VORTEX ORBIT RADIUS FROM THE THIELE EQUATION

1. Premises and conventions

A circular FeB free layer of radius R and thickness t lies in the xy plane and contains one magnetic vortex. The unit vector ẑ is the layer normal. A uniform magnetic flux density B is applied along +ẑ, and the magnetisation at the vortex centre also points along +ẑ. The unit magnetisation is m, the saturation magnetisation is Ms, and precession follows ∂m/∂t = −γ m × B_eff with γ > 0.

The core centre is at X = ρ e_r, measured from the disc centre, with e_r = (cos φ, sin φ) and e_φ = ẑ × e_r. Its velocity is V = dX/dt, and s = ρ/R is the reduced radius. The motion obeys the Thiele equation, a balance of four in-plane forces:

−G ẑ × V − D(s) V − k(s) X + κJ ẑ × X = 0.   (1)

The terms are the gyrotropic force, the damping force, the restoring force and the spin-torque force. The premises about them are:

(a) The stiffness is k(s) = k0(1 + a s²), with k0 > 0 and a > 0. This corresponds to the energy E = k0R²(s²/2 + a s⁴/4), because (1/R) dE/ds = k0Rs(1 + a s²).

(b) The damping coefficient is the scalar D(s) = D0(1 + b s²), with D0 > 0 and b > 0.

(c) The spin-torque force is tangential and has magnitude κJρ. The current density J is counted positive in the direction that makes this force point along +e_φ, so κ > 0.

(d) The quantities k0, D0, κ, a and b are constants belonging to the applied field. They do not depend on J; the Oersted field of the current is omitted.

(e) The core has radius rc, moves without changing its profile, and stays inside the disc. Hence 0 ≤ s < s_m, where s_m = 1 − rc/R.

2. The gyroconstant in a perpendicular field

Outside the core, let the polar angle θ0 of m be uniform and set by the energy density

w = −Ms B cos θ0 + (1/2) Ms Bs cos² θ0,   (2)

where Bs is the flux density that saturates the layer along its normal. Setting the derivative with respect to cos θ0 to zero gives, for 0 ≤ B < Bs,

cos θ0 = B/Bs.   (3)

The second derivative, Ms Bs, is positive, so this is a minimum.

For a layer of uniform thickness, the gyroconstant in the sign convention of (1) is

G = (Ms t/γ) ∫ m · (∂m/∂X × ∂m/∂Y) dx dy,   (4)

where X and Y in the derivatives are the components of the core position. Write m with polar angle θ and azimuth Φ. A change of m is then dθ e_θ + sin θ dΦ e_Φ, and e_θ × e_Φ = m. The integrand becomes

sin θ (∂θ/∂X ∂Φ/∂Y − ∂θ/∂Y ∂Φ/∂X).   (5)

Outside the core θ equals θ0 for every core position. Both derivatives of θ vanish there, so the outer region contributes nothing, whatever the in-plane pattern Φ is.

Inside the core the profile is carried along rigidly. Derivatives with respect to core position are therefore minus the spatial derivatives, and the two minus signs cancel in the product. Let r be the distance from the core centre and χ the polar coordinate angle about it. A circulating vortex has θ = θ(r) and Φ = χ + π/2, so ∇θ is radial with magnitude dθ/dr, and ∇Φ is azimuthal with magnitude 1/r. Expression (5) reduces to sin θ (dθ/dr)/r. With θ = 0 at the centre and θ = θ0 at r = rc,

∫ sin θ (dθ/dr)(1/r) 2πr dr = 2π(1 − cos θ0).

Together with (3) this gives

G = (2πMs t/γ)(1 − B/Bs).   (6)

Thus G is positive and independent of s under the stated premises.

3. Equations for radius and phase

In polar coordinates V = (dρ/dt) e_r + ρ(dφ/dt) e_φ, and therefore

ẑ × V = (dρ/dt) e_φ − ρ(dφ/dt) e_r.

The radial and tangential components of (1) are

Gρ dφ/dt − D dρ/dt − kρ = 0,   (7)
−G dρ/dt − Dρ dφ/dt + κJρ = 0.   (8)

For ρ > 0, equation (7) gives

dφ/dt = [k + (D/ρ) dρ/dt]/G.

Insert this into (8), divide by ρ, and multiply by G:

(G² + D²)(1/ρ) dρ/dt = GκJ − Dk.

Since R is constant, (1/ρ) dρ/dt = (1/s) ds/dt, and

ds/dt = s [GκJ − D(s)k(s)]/[G² + D(s)²].   (9)

Substituting this back into the expression for dφ/dt gives

dφ/dt = [Gk(s) + D(s)κJ]/[G² + D(s)²].   (10)

No assumption about the ratio D/G has been used.

4. Threshold

For small s, D and k in (9) may be replaced by D0 and k0 to leading order. A small displacement then grows or decays exponentially at the rate

(GκJ − D0k0)/(G² + D0²).

This rate changes sign at the critical current density

Jc = D0k0/(κG).   (11)

Define the relative excess current ε = J/Jc − 1 and the squared radius u = s². Because GκJ = D0k0(1 + ε) and du/dt = 2s ds/dt, equation (9) becomes

du/dt = 2u D0k0 [1 + ε − (1 + au)(1 + bu)]/[G² + D0²(1 + bu)²].   (12)

The product (1 + au)(1 + bu) equals 1 at u = 0 and increases with u. For J ≤ Jc the bracket is therefore negative at every u > 0, and a displaced core spirals back to the centre. For J > Jc the bracket is positive at small u, and a displaced core spirals outwards.

5. Orbit radius

A circular orbit with s > 0 requires du/dt = 0, and hence

(1 + au)(1 + bu) = 1 + ε.   (13)

Expanding the product gives the quadratic equation

ab u² + (a + b)u − ε = 0.   (14)

For ε > 0 the product of its roots, −ε/(ab), is negative. There is then one positive root. Written with the square root in the denominator, it is

s² = u = 2ε/[a + b + √((a + b)² + 4abε)].   (15)

The orbit lies within the domain of premise (e) if

J/Jc < (1 + a s_m²)(1 + b s_m²).

To expand near threshold, insert u = c₁ε + c₂ε² + … into (14). The terms of first order give (a + b)c₁ = 1. Those of second order give ab c₁² + (a + b)c₂ = 0. Consequently

s² = ε/(a + b) − ab ε²/(a + b)³ + O(ε³),

and the leading result is

s² = (J/Jc − 1)/(a + b).   (16)

The orbit radius is ρ = Rs, so it grows as the square root of the excess current.

The error of (16) relative to (15) can be bounded. Call the leading value u₁ = ε/(a + b). Equation (14) can be rearranged as u₁ − u = ab u²/(a + b), which is positive, so (16) overestimates u. Since u < u₁,

(u₁ − u)/u₁ < ab u₁/(a + b) = ab ε/(a + b)² ≤ ε/4.   (17)

The last step follows from (a − b)² ≥ 0, which is equivalent to 4ab ≤ (a + b)².

6. Stability and frequency

Below the radius given by (15) the bracket in (12) is positive, and above it the bracket is negative. The orbit therefore attracts the core from both sides. To find the relaxation rate, differentiate the right-hand side of (12) with respect to u at the orbit. The bracket vanishes there, so its derivative alone contributes:

−[a + b + 2ab u] = −√((a + b)² + 4abε).

A small deviation from the orbit consequently decays as exp(−λτ), where τ is the elapsed time and

λ = 2u D0k0 √((a + b)² + 4abε)/[G² + D0²(1 + bu)²].   (18)

To leading order in ε this becomes λ = 2ε D0k0/(G² + D0²), which goes to zero at threshold.

On the orbit dρ/dt = 0, and (7) gives the angular frequency directly:

ω = k(s)/G = k0(1 + a s²)/G.   (19)

The ordinary frequency is f = ω/(2π). With (16), to first order in the excess current,

ω = (k0/G)[1 + a(J/Jc − 1)/(a + b)].   (20)

Stiffening, a > 0, thus makes the frequency rise with current. The damping nonlinearity b reduces this rise by reducing the radius reached at a given current.

An energy balance gives the same orbit. Taking the scalar product of (1) with V removes the gyrotropic term and leaves

dE/dt = −D|V|² + κJ(ẑ × X) · V.

On a circular orbit |V| = ωρ and dE/dt = 0, so κJ = Dω. Inserting ω = k/G recovers GκJ = Dk, which is condition (13).

7. Numerical illustration

Consider a model FeB disc with t = 4 nm and R = 200 nm in a perpendicular flux density B = 0.3 T. The current density is J = 3.2 × 10¹⁰ A/m². The following parameters are assumed; the results belong to this model:

Ms = 1.2 × 10⁶ A/m, Bs = 1.2 T, rc = 15 nm
g-factor g = 2, with γ = gμB/ħ
k0 = 2.5 × 10⁻⁴ N/m, D0 = 1.5 × 10⁻¹⁵ kg/s
κ = 10⁻¹⁶ N m/A, a = 0.25, b = 0.6

Here μB is the Bohr magneton and ħ is the reduced Planck constant. The stiffness, damping and torque parameters apply at the stated field.

Equation (3) gives cos θ0 = 0.250, and (6) gives G = 1.29 × 10⁻¹³ kg/s. The critical current density from (11) is Jc = 2.92 × 10¹⁰ A/m². The applied current therefore corresponds to J/Jc = 1.097 and ε = 0.0974.

The near-threshold formula (16) yields s² = 0.115, hence s = 0.339 and an orbit radius of 67.7 nm. The full root (15) yields s² = 0.112, hence s = 0.335 and an orbit radius of 67.1 nm. Formula (16) overestimates s² by 1.9 % of its own value, within the bound ε/4, which is 2.4 %. The orbit lies inside the permitted range, since s_m = 0.925.

The full root (15) bends away below the straight line of (16) as the current rises, as the plot of s² against J/Jc shows for a = 0.25 and b = 0.6. At the applied current, marked by the vertical line, the two curves still lie close together.

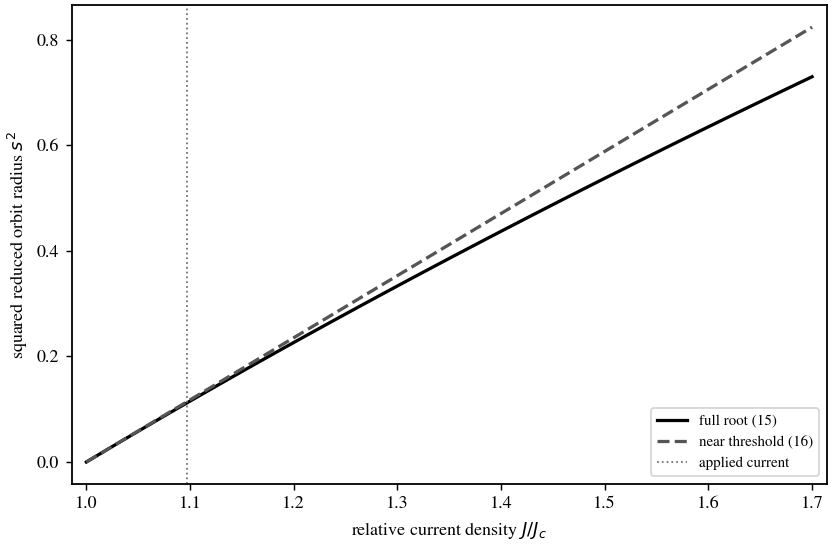

The frequency extrapolated to zero radius is k0/(2πG) = 309.4 MHz. On the orbit given by (15), equation (19) gives f = 318.1 MHz. Small deviations from this orbit decay with the time constant 1/λ = 222 ns.